# Linking optical rotation to circular dichroism, with a quartz-cell model

Take a plate of an optically active, non-magnetic insulator, cut normal to its optic axis, with light travelling along that axis ($+z$). This tutorial derives the relation between the rotation of the polarisation and the difference in absorption of the two circular waves.

## Conventions and result

Fields vary as $e^{i(kz-\omega t)}$. The circular waves have $\mathbf e_\pm=(1,\pm i)/\sqrt2$. To an observer facing the source, $\mathbf e_+$ turns anticlockwise and is called left circular. To first order in $k$, the permittivities of the two waves are

$$\varepsilon_\pm(\omega,k)=\varepsilon(\omega)\pm k\,\gamma(\omega),$$

where $\gamma$ is the gyration function, a length. With complex indices $N_\pm=n_\pm+i\kappa_\pm$ and $k=N_\pm\omega/c$, the wave equation gives $N_\pm^2=\varepsilon\pm\gamma\omega N_\pm/c$. Subtracting the two equations and dividing by $N_++N_-$ leaves

$$N_+-N_-=\frac{\omega}{c}\gamma .$$

Light that enters polarised along $x$ is an equal sum of $\mathbf e_+$ and $\mathbf e_-$. In a transparent plate, a phase difference $2\delta$ between them turns it into $(\cos\delta,-\sin\delta)$, a clockwise rotation by $\delta$. Define the rotatory power $\varphi$ (clockwise positive) and the circular dichroism $\theta$ (half the difference of the amplitude attenuation coefficients, left minus right), both per unit length:

$$\varphi+i\theta=\frac{\omega}{2c}(N_+-N_-)=\frac{\omega^2}{2c^2}\gamma(\omega).\tag{1}$$

The result to be derived is

$$\boxed{\varphi(\omega)=\frac{2\omega^2}{\pi}\,\mathrm P\!\!\int_0^\infty\!\frac{\theta(w)}{w\,(w^2-\omega^2)}\,dw,\qquad \int_0^\infty\!\frac{\theta(w)}{w}\,dw=0}\tag{2}$$

where P denotes the principal value.

## Route 1: causality and a contour

Three premises are used.

1. At each fixed real $k$ the polarisation follows the field causally, and its coefficient $\gamma$ is analytic for $\operatorname{Im}\omega>0$ and smooth on the real axis.
2. Real fields produce real polarisation, so $\gamma(-\omega^*)=\gamma(\omega)^*$. On the real axis $\operatorname{Re}\gamma$ is even and $\operatorname{Im}\gamma$ is odd.
3. $\omega^2\gamma(\omega)\to0$ uniformly as $|\omega|\to\infty$ in the closed upper half-plane.

**Dispersion relation.** Integrate $\gamma(w)/(w-\omega)$ along the real axis, pass above the point $w=\omega$ on a small half-circle, and close the path with a large upper arc. No singularity is enclosed, and the arc contributes nothing in the limit because $\gamma\to0$. The small half-circle contributes $-i\pi\gamma(\omega)$. Hence

$$\mathrm P\!\!\int_{-\infty}^{\infty}\frac{\gamma(w)}{w-\omega}\,dw=i\pi\gamma(\omega).$$

Take the imaginary part and fold the negative frequencies onto the positive ones:

$$\operatorname{Re}\gamma(\omega)=\frac2\pi\,\mathrm P\!\!\int_0^\infty\frac{w\operatorname{Im}\gamma(w)}{w^2-\omega^2}\,dw.$$

By (1), $\operatorname{Im}\gamma(w)=2c^2\theta(w)/w^2$. Inserting this and multiplying by $\omega^2/2c^2$ gives the first part of (2).

**Sum rule.** Integrate $w\gamma(w)$ along the real axis from $-W$ to $W$ and back over the upper arc of radius $W$. The total is zero. The arc integral is at most $\pi W^2\max|\gamma|$ in modulus, which vanishes as $W\to\infty$ by premise 3. On the real axis $w\operatorname{Re}\gamma$ is odd and cancels, while $w\operatorname{Im}\gamma=2c^2\theta/w$ is even. The second part of (2) follows. Under these premises $\theta$ cannot keep one sign over the whole spectrum unless it is zero throughout.

**One isolated band.** Let a narrow band at $\omega_0=2\pi c/\lambda_0$ have area $S=\int_{\rm band}\theta\,dw/w$. Outside the band its contribution is

$$\varphi=\frac{2S}{\pi}\frac{\omega^2}{\omega_0^2-\omega^2}=\frac{A}{\lambda^2-\lambda_0^2},\qquad A=\frac{2S\lambda_0^2}{\pi}.$$

This is the Drude term. The sum rule requires an area $-S$ elsewhere. If that area sits at a shorter wavelength $\lambda_f<\lambda_0$, then for $\lambda>\lambda_0$ its term is smaller in magnitude than the first by the factor

$$\frac{\lambda_f^2}{\lambda_0^2}\,\frac{\lambda^2-\lambda_0^2}{\lambda^2-\lambda_f^2}<\frac{\lambda_f^2}{\lambda_0^2}.$$

The Drude term therefore stands alone in the limit $\lambda_f/\lambda_0\to0$.

**A close couplet.** Put area $S$ at $\omega_0^2-\Delta$ and area $-S$ at $\omega_0^2+\Delta$, both positions given as squared frequencies. The sum rule is satisfied, and

$$\varphi=\frac{4S\Delta}{\pi}\,\frac{\omega^2}{(\omega_0^2-\omega^2)^2-\Delta^2}.\tag{3}$$

Let $\Delta\to0$ with $S\Delta$ fixed and change to wavelengths:

$$\varphi=\frac{K\lambda^2}{(\lambda^2-\lambda_0^2)^2},\qquad K=\frac{S\Delta\,\lambda_0^4}{\pi^3c^2}.\tag{4}$$

This is the Chandrasekhar form.

## Route 2: coupled oscillators and completeness

This route uses mechanics and matrix algebra in place of the contour.

**Equation of motion.** Consider groups of charges $q$ with mass $m$. In each group, charge $i$ sits at height $z_i$ and moves by $x_i$ along a unit vector $\mathbf u_i$ normal to $z$. Linear springs, described by a real, symmetric, positive-definite matrix $\mathsf K$, couple the charges of one group, and a weak friction rate $\Gamma$ acts on each charge:

$$\sum_j\left[\mathsf K_{ij}-(\omega^2+i\Gamma\omega)\delta_{ij}\right]x_j=\frac qm\,\mathbf u_i\!\cdot\!\mathbf E\,e^{ikz_i}.$$

Let $\mathsf G$ be the inverse of the matrix in brackets. Groups occur with equal density in three orientations, turned by $2\pi/3$ about $z$, with total number density $N$.

**Gyration function.** The polarisation component at wavevector $k$ contains $\mathsf G_{ij}\,e^{-ik(z_i-z_j)}\,\mathbf u_i(\mathbf u_j\cdot\mathbf E)$. The three orientations average this tensor to an isotropic part plus an antisymmetric part. The antisymmetric unit matrix $J$, with $J_{xy}=1=-J_{yx}$, obeys $J\mathbf e_\pm=\pm i\,\mathbf e_\pm$. Expanding the exponential to first order in $k$ gives

$$\gamma=B\sum_{ij}M_{ij}\mathsf G_{ij},\quad B=\frac{Nq^2}{2\varepsilon_0m},\quad M_{ij}=(\mathbf u_i\times\mathbf u_j)_z\,(z_i-z_j).$$

Both factors of $M_{ij}$ change sign when $i$ and $j$ are exchanged, so $M$ is symmetric. Its diagonal is zero.

**Modes.** Let $\mathsf K$ have orthonormal real eigenvectors $\mathbf v_n$ with eigenvalues $\omega_n^2$. Then

$$\gamma=B\sum_n\frac{R_n}{\omega_n^2-\omega^2-i\Gamma\omega},\qquad R_n=\mathbf v_n^{T}M\mathbf v_n .$$

Completeness of the eigenvectors gives

$$\sum_nR_n=\operatorname{tr}M=0.\tag{5}$$

**Dispersion relation.** Write $r(w)=\sum_nR_n\,\delta(w-\omega_n)$. If $\mathsf K$ varies smoothly from group to group, let $r$ be the average over groups, taken to be a smooth function. For $\Gamma\to0^+$ the Sokhotski–Plemelj theorem gives, at $\omega>0$,

$$\operatorname{Re}\gamma=B\,\mathrm P\!\!\int_0^\infty\frac{r(w)\,dw}{w^2-\omega^2},\qquad \operatorname{Im}\gamma=\frac{\pi B}{2\omega}\,r(\omega).$$

By (1), the second expression means $\theta(\omega)/\omega=\pi B\,r(\omega)/4c^2$. Eliminating $r$ from the first gives the dispersion relation in (2). Since (5) holds for each group, $\int_0^\infty r\,dw=0$, which is the sum rule. For sharp lines the same formulas hold at frequencies off the lines, and each mode then contributes one Drude term.

**High frequencies.** For a finite group, $\mathsf G=-1/\omega^2-\mathsf K/\omega^4-\dots$ at $\Gamma=0$. The first term drops out because $\operatorname{tr}M=0$, so $\gamma\to-B\operatorname{tr}(M\mathsf K)/\omega^4$. The model thus has the fall-off that Route 1 took as a premise.

**Two oscillators.** Let the second charge lie a distance $d$ above the first, with its direction turned by $+\alpha$ from $x$ towards $y$. Take $\mathsf K_{11}=\mathsf K_{22}=\omega_0^2$ and $\mathsf K_{12}=\Delta$. The modes are $(1,\pm1)/\sqrt2$ at $\omega_0^2\pm\Delta$, with $R_\pm=\mp d\sin\alpha$. This is the couplet of (3), with

$$S=\frac{\pi B\,d\sin\alpha}{4c^2}.\tag{6}$$

The frequency $\omega$, in units of the lower mode frequency $\omega_-=\sqrt{\omega_0^2-\Delta}$, is the horizontal axis of the figure, which shows $\varphi$ and $\theta$ for such a pair with $\sin\alpha>0$, friction $\Gamma=\omega_-/5$ and squared mode frequencies in the ratio 1.7. The dichroism has a positive band at the lower mode and a negative one at the upper mode. The rotation is negative between the two modes and positive well outside them on both sides.

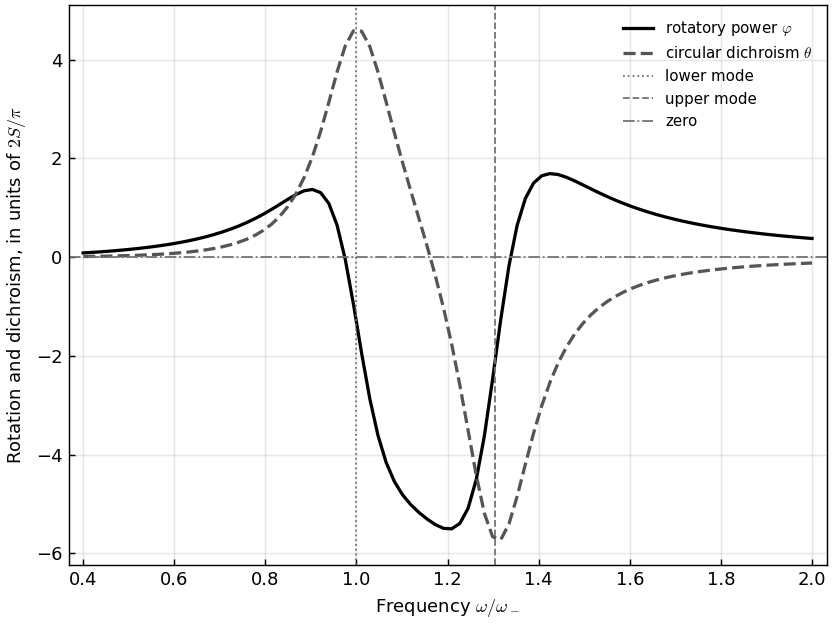

## Numbers for a model on the quartz cell

The compiled lattice constants of α-quartz at 298 K are $a_q=$ 4.9137 Å and $c_q=$ 5.4047 Å (Sutter 2016). The rest is an assumed model:

- a couplet centre $\lambda_0=$ 93 nm and a coupling $\Delta/\omega_0^2=$ 0.1;
- pairs with $d=c_q/3$ and $\alpha=2\pi/3$;
- three pairs per hexagonal cell, so $N=2\sqrt3/(a_q^2c_q)$;
- the charge and mass of a free electron for each oscillator.

These inputs give $N=$ 2.65 × 10²² cm⁻³. The two lines lie at 88.7 nm and 98.0 nm, and (4) with (6) gives $K=$ 0.0634 nm. The last column is the plate thickness for a quarter turn, $\pi/2\varphi$, with $\varphi$ from (3).

| Vacuum wavelength (nm) | $\varphi$ from (3) (°/mm) | $\varphi$ from (4) (°/mm) | Thickness (mm) |
|---|---|---|---|
| 193 | 168 | 165 | 0.535 |
| 248 | 81.1 | 80.0 | 1.11 |
| 365 | 31.6 | 31.2 | 2.85 |

The ratio of the two rotations is $1/[1-\Delta^2/(\omega_0^2-\omega^2)^2]$. It falls towards longer wavelengths in the table. Reversing the twist, $\alpha\to-\alpha$, reverses every rotation.

## What each route assumes

Both routes assume linear response, propagation along the optic axis, no static magnetic field, and a permittivity taken to first order in $k$.

**Route 1** assumes causality, real response, a smooth $\gamma$ on the real axis, and $\omega^2\gamma\to0$ at high frequency. It needs no microscopic model. The sum rule rests on the fall-off premise.

**Route 2** assumes harmonic charges moving along fixed directions normal to the axis, symmetric coupling within finite groups, three equally frequent orientations, and vanishing friction. The field that drives each charge is taken to be the macroscopic field. In return, the sum rule follows from the zero diagonal of $M$ and the completeness of the modes, without a separate premise about high frequencies.